# The Baeriswyl wavefunction at strong coupling

## Model, trial state and result

Consider the Hubbard model

$$
H=T+UD,\qquad T=-t\sum_{\langle ij\rangle,\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right),\qquad D=\sum_i n_{i\uparrow}n_{i\downarrow}, \tag{1}
$$

with $t>0$ and $U>0$, on a finite bipartite lattice of $N$ sites, each with $z$ nearest neighbours. The sum over $\langle ij\rangle$ counts each of the $Nz/2$ bonds once. The band is half filled, with $N$ electrons. A doubly occupied site is called a doublon and an empty site a holon. Spins are measured in units of $\hbar$ and lengths in lattice spacings.

The states with one electron on every site form the *spin space*, of dimension $2^N$. Let $|\Phi\rangle$ be a normalised state in it, so that $D|\Phi\rangle=0$. The Baeriswyl wavefunction is

$$
|\Psi(h)\rangle=e^{-hT}|\Phi\rangle , \tag{2}
$$

where the real variational parameter $h$ is an inverse energy. For $h>0$ the exponential enhances the components of $|\Phi\rangle$ with low kinetic energy. Averages in the trial state are

$$
\langle X\rangle_h=\frac{\langle\Phi|e^{-hT}Xe^{-hT}|\Phi\rangle}{\langle\Phi|e^{-2hT}|\Phi\rangle}, \tag{3}
$$

and $\langle X\rangle_0$ is the average in $|\Phi\rangle$. We need the kinetic energy $K(h)=\langle T\rangle_h$, the double occupancy per site $d(h)=\langle D\rangle_h/N$, the energy $E(h)=K+NUd$, and the charge correlation

$$
C_{ij}=\langle(n_i-1)(n_j-1)\rangle_h,\qquad n_i=n_{i\uparrow}+n_{i\downarrow}.
$$

The operator $\mathbf S_i\cdot\mathbf S_j$ equals $-3/4$ on a singlet and $1/4$ on a triplet. The singlet projector of a bond and its mean over the lattice are therefore

$$
\Pi_{ij}=\tfrac14-\mathbf S_i\cdot\mathbf S_j,\qquad \bar\Pi=\frac{2}{Nz}\sum_{\langle ij\rangle}\langle\Pi_{ij}\rangle_0 .
$$

We assume $\bar\Pi>0$. The result to be derived is that, for $t/U\to0$ at fixed $N$, the energy has a minimum at which

$$
h=\frac1U,\qquad E=\frac{4t^2}{U}\sum_{\langle ij\rangle}\left(\langle\mathbf S_i\cdot\mathbf S_j\rangle_0-\frac14\right),\qquad d=2z\left(\frac tU\right)^2\bar\Pi , \tag{4}
$$

each with a relative correction of order $(t/U)^2$. To the same order the doublons and holons occur as pairs on nearest-neighbour sites.

One symmetry fixes the order of the remainders in both derivations. Let $N_A$ count the electrons on one sublattice, and put $W=(-1)^{N_A}$. Each hop changes $N_A$ by one, so $WTW=-T$, while $W$ commutes with all occupation numbers. In the spin space $N_A$ has a fixed value, so $W|\Psi(h)\rangle=\pm|\Psi(-h)\rangle$. It follows that $K$ is odd in $h$, and that $d$ and $C_{ij}$ are even.

## First derivation: many-body expansion and bond singlets

### Expansion of the averages

Expand the state vector,

$$
|\Psi(h)\rangle=|\Phi\rangle-hT|\Phi\rangle+\tfrac12h^2T^2|\Phi\rangle-\dots
$$

A single hop out of the spin space empties one site and doubly occupies another. Every component of $T|\Phi\rangle$ thus contains one doublon, which gives

$$
\langle T\rangle_0=0,\qquad DT|\Phi\rangle=T|\Phi\rangle . \tag{5}
$$

Write $M=\langle T^2\rangle_0$. The denominator of Eq. (3) is $1+2h^2M+O(h^4t^4)$. Since $T$ commutes with the exponential, the numerator for the kinetic energy is

$$
\langle Te^{-2hT}\rangle_0=-2hM+O(h^3t^4).
$$

In the numerator for $D$, each term in which $D$ stands next to $|\Phi\rangle$ or $\langle\Phi|$ vanishes. The first surviving term has one hop on either side, and by Eq. (5) it is $h^2\langle TDT\rangle_0=h^2M$. Dividing by the norm does not change these leading terms, so

$$
K=-2hM+O(h^3t^4),\qquad Nd=h^2M+O(h^4t^4), \tag{6}
$$

and

$$
E(h)=(-2h+Uh^2)\,M+O(h^3t^4,\,Uh^4t^4). \tag{7}
$$

The same moment $M$ multiplies the kinetic gain and the interaction cost.

### The second moment

Split the hopping into bond terms, $T=\sum_{\langle ij\rangle}T_{ij}$. The vector $T_{ij}|\Phi\rangle$ has a doublon at one end of the bond, a holon at the other, and one electron on each remaining site. Vectors belonging to different bonds have different charge configurations and are orthogonal. Hence

$$
M=\sum_{\langle ij\rangle}\big\|T_{ij}|\Phi\rangle\big\|^2 .
$$

The operator $T_{ij}$ is even in the fermion operators and commutes with those of all other sites, so its action can be found on two sites. It annihilates the triplet $c^\dagger_{i\uparrow}c^\dagger_{j\uparrow}|0\rangle$ by the Pauli principle. Because it commutes with the total spin, it annihilates the other two triplet states as well. For the singlet,

$$
|s\rangle=\frac{1}{\sqrt2}\left(c^\dagger_{i\uparrow}c^\dagger_{j\downarrow}-c^\dagger_{i\downarrow}c^\dagger_{j\uparrow}\right)|0\rangle ,
$$

the four possible hops give

$$
T_{ij}|s\rangle=-\frac{t}{\sqrt2}\left(c^\dagger_{j\uparrow}c^\dagger_{j\downarrow}+c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}-c^\dagger_{j\downarrow}c^\dagger_{j\uparrow}-c^\dagger_{i\downarrow}c^\dagger_{i\uparrow}\right)|0\rangle=-2t\,|\mathrm{pair}\rangle ,
$$

where anticommutation has been used and

$$
|\mathrm{pair}\rangle=\frac1{\sqrt2}\left(c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}+c^\dagger_{j\uparrow}c^\dagger_{j\downarrow}\right)|0\rangle
$$

is normalised. The squared norm of $T_{ij}|\Phi\rangle$ is therefore $4t^2$ times the singlet probability of the bond:

$$
M=4t^2\sum_{\langle ij\rangle}\langle\Pi_{ij}\rangle_0=2Nzt^2\,\bar\Pi . \tag{8}
$$

### Minimisation

Introduce $y=hU$ and $\eta=t/U$. Equation (7) becomes

$$
\frac{UE}{t^2}=\frac{M}{t^2}\left[(y-1)^2-1\right]+O(\eta^2),
$$

where the remainder is a smooth function of $y$ and $\eta^2$. Since $M>0$, the leading term has a non-degenerate minimum at $y=1$. By the implicit function theorem, the full function has a minimum at $y=1+O(\eta^2)$. There $E=-M/U$ and $d=M/(NU^2)$ to leading order, and inserting Eq. (8) gives Eq. (4).

### Doublon–holon pairs

The component $-hT_{ij}|\Phi\rangle$ gives the probability that bond $ij$ carries a pair,

$$
w_{ij}=4h^2t^2\langle\Pi_{ij}\rangle_0+O(h^4t^4).
$$

On this component $(n_i-1)(n_j-1)=-1$. On the components belonging to other bonds at least one of the two factors vanishes. For $i\ne j$ we thus have

$$
C_{ij}=\begin{cases}-4h^2t^2\langle\Pi_{ij}\rangle_0+O(h^4t^4), & i,j\ \text{nearest neighbours},\\ O(h^4t^4), & \text{otherwise}.\end{cases} \tag{9}
$$

Wider pairs appear at higher order. Let $r_l$ be the smallest number of bonds between site $l$ and site $i$. One hop changes $\sum_l r_ln_l$ by at most one. A configuration with a doublon at $i$, a holon at $j$ and all other sites singly occupied differs from the spin states by $r_j$ in this sum. It needs at least $r_j$ hops, and its probability is $O\big((ht)^{2r_j}\big)$.

## Second derivation: determinants and the one-body density matrix

This route starts from spin states for which Eq. (2) is a Slater determinant, evaluates the averages by Wick's theorem, and then extends the result to the whole spin space.

### Flow of the density matrix

Take a product state in which the spin on site $i$ points along a unit vector $\boldsymbol\Omega_i$. It is a Slater determinant of $N$ orbitals, one on each site. Collect these as the columns of a $2N\times N$ matrix $V$, whose rows are labelled by site and spin, $a=(i,\sigma)$. The one-body density matrix $\rho_{ab}=\langle c^\dagger_bc_a\rangle$ of this state is the projector $P=VV^\dagger$. Both $P$ and $Q=1-P$ are diagonal in the site index, with $2\times2$ blocks

$$
p_i=\tfrac12(1+\boldsymbol\Omega_i\cdot\boldsymbol\sigma),\qquad q_i=\tfrac12(1-\boldsymbol\Omega_i\cdot\boldsymbol\sigma),
$$

where $\boldsymbol\sigma$ denotes the Pauli matrices. With $\operatorname{tr}$ the trace over spin,

$$
\operatorname{tr}(q_ip_j)=\operatorname{tr}(p_iq_j)=\tfrac12(1-\boldsymbol\Omega_i\cdot\boldsymbol\Omega_j). \tag{10}
$$

Write $T=\sum_{ab}c^\dagger_a\tau_{ab}c_b$. The block $\tau_{ij}$ is $-t$ times the unit matrix for nearest neighbours and zero otherwise. Because

$$
e^{-hT}c^\dagger_ae^{hT}=\sum_bc^\dagger_b\,(e^{-h\tau})_{ba},\qquad e^{-hT}|0\rangle=|0\rangle ,
$$

the trial state is again a determinant, with orbitals $e^{-h\tau}V$. Its density matrix is the orthogonal projector onto their span,

$$
\rho(h)=e^{-h\tau}V\left(V^\dagger e^{-2h\tau}V\right)^{-1}V^\dagger e^{-h\tau}.
$$

Differentiating the two outer exponentials gives $-\tau\rho-\rho\tau$, and differentiating the inverse gives $2\rho\tau\rho$. The density matrix therefore obeys the closed equation

$$
\frac{d\rho}{dh}=-(1-\rho)\tau\rho-\rho\tau(1-\rho),\qquad\rho(0)=P. \tag{11}
$$

Put $\rho=P+h\rho^{(1)}+h^2\rho^{(2)}+\dots$. Equation (11) gives $\rho^{(1)}=-Q\tau P-P\tau Q$. Its blocks are

$$
\rho^{(1)}_{ij}=t\,(q_ip_j+p_iq_j) \tag{12}
$$

for nearest neighbours, and zero for all other blocks, including those with $i=j$. The second-order part of $\rho^2=\rho$ reads $P\rho^{(2)}+\rho^{(2)}P+(\rho^{(1)})^2=\rho^{(2)}$. Multiplying it by $Q$ on both sides leaves

$$
Q\rho^{(2)}Q=Q\tau P\tau Q. \tag{13}
$$

### Averages in a product state

The kinetic energy is $K=\sum_{i,j}\operatorname{tr}(\tau_{ji}\rho_{ij})$, in which each bond appears twice. Equations (10) and (12) give

$$
K=-2ht^2\sum_{\langle ij\rangle}(1-\boldsymbol\Omega_i\cdot\boldsymbol\Omega_j)+O(h^3t^4). \tag{14}
$$

By Wick's theorem for a determinant, the double occupancy of a site is a direct term minus an exchange term:

$$
\langle n_{i\uparrow}n_{i\downarrow}\rangle_h=\rho_{i\uparrow,i\uparrow}\,\rho_{i\downarrow,i\downarrow}-\rho_{i\uparrow,i\downarrow}\,\rho_{i\downarrow,i\uparrow}=\det\rho_{ii}.
$$

The matrix $p_i$ has zero determinant and its adjugate is $q_i$. Hence $\det(p_i+\delta)=\operatorname{tr}(q_i\delta)+\det\delta$ for any $2\times2$ matrix $\delta$. Here $\delta=h^2\rho^{(2)}_{ii}+\dots$, and Eq. (13) supplies the part that is needed:

$$
\operatorname{tr}\big(q_i\rho^{(2)}_{ii}\big)=t^2\sum_{j\ \text{next to}\ i}\operatorname{tr}(q_ip_j).
$$

Summing over $i$ and using Eq. (10), we obtain

$$
Nd=h^2t^2\sum_{\langle ij\rangle}(1-\boldsymbol\Omega_i\cdot\boldsymbol\Omega_j)+O(h^4t^4). \tag{15}
$$

For two different sites Wick's theorem gives

$$
C_{ij}=(\operatorname{tr}\rho_{ii}-1)(\operatorname{tr}\rho_{jj}-1)-\operatorname{tr}(\rho_{ij}\rho_{ji}). \tag{16}
$$

The first term is $O(h^4t^4)$, and so is the second unless the sites are neighbours. For neighbours, Eq. (12) and $p_jq_j=0$ give

$$
C_{ij}=-h^2t^2\operatorname{tr}(q_ip_j+p_iq_j)+O(h^4t^4)=-h^2t^2(1-\boldsymbol\Omega_i\cdot\boldsymbol\Omega_j)+O(h^4t^4). \tag{17}
$$

### Extension to entangled spin states

For arbitrary $|\Phi\rangle$, each Taylor coefficient of the numerator of Eq. (3) is the expectation value of a fixed Hermitian operator on the spin space. For $X=T$ the series starts at order $h$, by the sublattice symmetry. For $X=D$ and $X=(n_i-1)(n_j-1)$ it starts at order $h^2$, because these operators annihilate the spin space. The denominator starts at one. The leading coefficients of $K$, $d$ and $C_{ij}$ are thus themselves expectation values of operators that do not depend on $|\Phi\rangle$.

Such an operator is determined by its expectation values in product states. Indeed, the projectors $\tfrac12(1+\boldsymbol\Omega\cdot\boldsymbol\sigma)$ span all $2\times2$ matrices, so their tensor products span all operators on the spin space. An operator whose trace with each of these products vanishes is zero.

In a product state $\langle\mathbf S_i\cdot\mathbf S_j\rangle_0=\tfrac14\boldsymbol\Omega_i\cdot\boldsymbol\Omega_j$, so that $1-\boldsymbol\Omega_i\cdot\boldsymbol\Omega_j=4\langle\Pi_{ij}\rangle_0$. With this replacement, Eqs. (14), (15) and (17) hold for every spin state. Equation (17) reproduces the pair correlation (9), and the other two give

$$
E(h)=4t^2\left[U\left(h-\frac1U\right)^2-\frac1U\right]\sum_{\langle ij\rangle}\langle\Pi_{ij}\rangle_0+O(h^3t^4,\,Uh^4t^4),\qquad d=2z\,h^2t^2\,\bar\Pi+O(h^4t^4).
$$

For $\bar\Pi>0$ the bracket has a non-degenerate minimum at $h=1/U$, where the remainders are of relative order $(t/U)^2$. The values of $E$ and $d$ at this point are those of Eq. (4).

## Consequences

### Superexchange

The optimal $h$ is, to leading order, the same for all spin states. The energy in Eq. (4) is consequently the expectation value of one operator, the antiferromagnetic Heisenberg Hamiltonian

$$
H_{\rm spin}=J\sum_{\langle ij\rangle}\left(\mathbf S_i\cdot\mathbf S_j-\tfrac14\right),\qquad J=\frac{4t^2}{U}. \tag{18}
$$

Second-order degenerate perturbation theory in $T$ gives the effective Hamiltonian $-T(UD)^{-1}T$ within the spin space. By Eq. (5) every intermediate state has energy $U$, so this operator is $-T^2/U$ restricted to the spin space, and by Eq. (8) it equals Eq. (18). If $|\Phi\rangle$ is chosen as a ground state of $H_{\rm spin}$, the Baeriswyl state therefore has the ground-state energy of the Hubbard model through order $t^2/U$.

At the minimum $K=2E$ and $NUd=-E$ to leading order. Half of the kinetic gain is spent on the doublons.

### The Néel state on the infinite square lattice

For the Néel state the determinant of the second route can be evaluated at any $h$. On the square lattice the band energy is $\varepsilon_{\mathbf k}=-2t(\cos k_x+\cos k_y)$, and $\varepsilon_{\mathbf k+\mathbf G}=-\varepsilon_{\mathbf k}$ for $\mathbf G=(\pi,\pi)$. Electrons of spin $\sigma=\pm1$ fill one sublattice each, which is equivalent to filling the orbitals $(|\mathbf k\rangle+\sigma|\mathbf k+\mathbf G\rangle)/\sqrt2$ with $\mathbf k$ in half of the Brillouin zone. After multiplication by $e^{-h\tau}$ the orthonormal orbitals are

$$
\frac{e^{-h\varepsilon_{\mathbf k}}|\mathbf k\rangle+\sigma\,e^{h\varepsilon_{\mathbf k}}|\mathbf k+\mathbf G\rangle}{\sqrt{2\cosh2h\varepsilon_{\mathbf k}}}.
$$

Let $[\dots]_{\mathbf k}$ denote the average over the full zone, taken for $N\to\infty$. The density matrix is diagonal in spin, with elements

$$
\rho_{i\sigma,j\sigma}=\tfrac12\left[e^{i\mathbf k\cdot(\mathbf r_i-\mathbf r_j)}\left(1-\tanh2h\varepsilon_{\mathbf k}+\sigma\,e^{i\mathbf G\cdot\mathbf r_j}\operatorname{sech}2h\varepsilon_{\mathbf k}\right)\right]_{\mathbf k}. \tag{19}
$$

The two spin densities on a site are $(1\pm m)/2$, and

$$
m=[\operatorname{sech}2h\varepsilon_{\mathbf k}]_{\mathbf k},\qquad\frac KN=-[\varepsilon_{\mathbf k}\tanh2h\varepsilon_{\mathbf k}]_{\mathbf k},\qquad d=\frac{1-m^2}{4}. \tag{20}
$$

The band moments are $[\varepsilon^2]_{\mathbf k}=4t^2$ and $[\varepsilon^4]_{\mathbf k}=36t^4$. With $\tanh x=x-x^3/3+\dots$ and $\operatorname{sech}x=1-x^2/2+5x^4/24-\dots$, they give

$$
\frac KN=-8ht^2+96h^3t^4-\dots,\qquad m=1-8(ht)^2+120(ht)^4-\dots,\qquad d=4(ht)^2-76(ht)^4+\dots
$$

In the variables $y=hU$ and $\eta=t/U$,

$$
\frac{UE}{Nt^2}=4y^2-8y+\eta^2(96y^3-76y^4)+O(\eta^4).
$$

The stationarity condition is $8(y-1)-16\eta^2=O(\eta^4)$, so that

$$
hU=1+2\eta^2+\dots,\qquad\frac EN=-J\,(1-5\eta^2+\dots),\qquad d=4\eta^2\,(1-15\eta^2+\dots). \tag{21}
$$

The leading terms are Eq. (4) with $z=4$ and $\bar\Pi=1/2$.

Equation (19) also shows that the pairs are bound at every finite $h>0$. Shift $k_x$ by an imaginary amount $\pm i\kappa$. Then $|\operatorname{Im}2h\varepsilon_{\mathbf k}|\le4ht\sinh\kappa$, whereas the poles of $\tanh$ and $\operatorname{sech}$ require an imaginary part of at least $\pi/2$ in magnitude. The contour can be shifted by any $\kappa<\kappa_0$, where

$$
\sinh\kappa_0=\frac{\pi}{8ht}. \tag{22}
$$

Thus $\rho_{ij}$ is bounded by a constant times $e^{-\kappa|x_i-x_j|}$, and likewise along $y$. Since $\operatorname{tr}\rho_{ii}=1$, Eq. (16) shows that the charge correlation decays along either axis with a length of at most $1/(2\kappa_0)$.

### A model oxide plane

As a model of a copper-oxide plane with one orbital per site, take the square lattice with the assumed parameters $t$ = 0.4 eV and $U$ = 4 eV. The following numbers belong to this model. It has $U/t$ = 10 and $J$ = 160 meV. For the Néel state the three levels of evaluation give:

| Evaluation | $hU$ | $E/N$ (meV) | $d$ |
|---|---|---|---|
| Leading order, Eq. (4) | 1 | -160.0 | 0.0400 |
| Next order, Eq. (21) | 1.020 | -152.0 | 0.0340 |
| Numerical minimum from Eq. (20) | 1.018 | -152.6 | 0.0347 |

Relative to the last row, the leading order overestimates the magnitude of the energy by 4.9 % and the double occupancy by 15 %. At the numerical minimum, Eq. (22) bounds the decay length of the charge correlation by 0.24 lattice spacings.

The double occupancy $d$ of the optimised Néel trial state is plotted against $U$ at fixed $t$ = 0.4 eV for the three levels of evaluation, with the model value $U$ = 4 eV marked. The leading order lies above the numerical result and the next order below it, and the three curves merge as $U$ grows. Towards small $U$ both expansions fail: the leading order rises too steeply, while the next order passes through a maximum that the numerical result does not have.

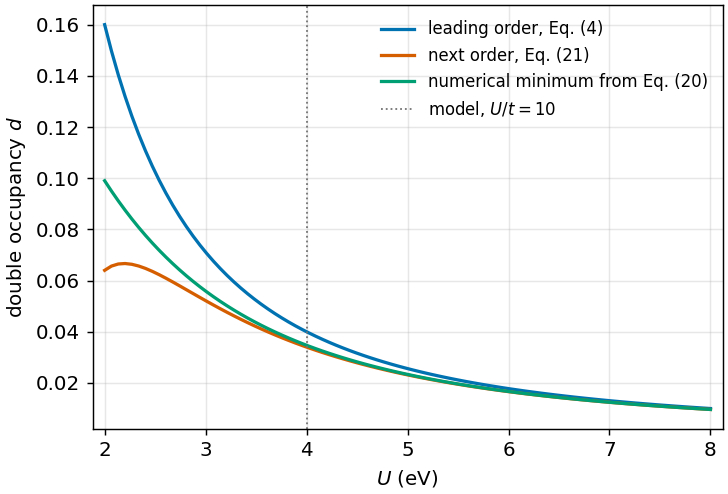

For a Heisenberg ground state, $\bar\Pi$ can be bracketed. The Néel state is a trial state for Eq. (18), so $\bar\Pi\ge1/2$. For the opposite bound, let $\mathbf L_i$ be the total spin of the four neighbours of site $i$, with quantum number $\ell\le2$. Coupling it to $\mathbf S_i$ with total spin $\ell-\tfrac12$ gives $\mathbf S_i\cdot\mathbf L_i=-(\ell+1)/2$, so the lowest eigenvalue is $-3/2$. The sum $\sum_i\mathbf S_i\cdot\mathbf L_i$ counts each of the $2N$ bonds twice. The mean of $\langle\mathbf S_i\cdot\mathbf S_j\rangle_0$ is therefore at least $-3/8$, and $\bar\Pi\le5/8$. In the model, the leading-order energy per site $-2J\bar\Pi$ then lies between −200 and −160 meV, and the leading-order double occupancy between 0.040 and 0.050.

## What each route assumes

**Shared premises.** Both routes use half filling, a uniform on-site repulsion, real nearest-neighbour hopping on a bipartite lattice, and a parent state in the spin space with $\bar\Pi>0$. If $\bar\Pi=0$, Eq. (8) gives $T|\Phi\rangle=0$, and the trial state does not depend on $h$. The sublattice symmetry makes the corrections to Eq. (4) of relative order $(t/U)^2$. Both routes follow the minimum that tends to $h=0$ as $U\to\infty$, and both leave the choice of $|\Phi\rangle$ to the Heisenberg problem (18).

**The many-body expansion** places no condition on the entanglement of $|\Phi\rangle$. It rests on three properties of a single hop: it creates one doublon, hops on different bonds lead to orthogonal states, and the hop selects the singlet component of its bond. It expands the state vector itself, whose squared norm $1+2h^2M+\dots$ contains $M\propto N$. It therefore gives the Taylor coefficients at fixed $N$, without a bound on the remainders that is uniform in $N$.

**The density-matrix route** requires that the exponent in Eq. (2) be a one-body operator and that the parent state be a determinant, so that Wick's theorem applies. Under these conditions Eq. (11) holds for every $h$. The passage to entangled states uses the fact that the leading coefficients are expectation values of fixed spin operators. Higher coefficients contain products of expectation values from the norm, so that argument does not extend to them. For the Néel state, Eq. (20) holds on the infinite lattice and is analytic in $ht$ near zero. For this state Eq. (4), taken per site, holds whichever of the limits $N\to\infty$ and $t/U\to0$ is taken first.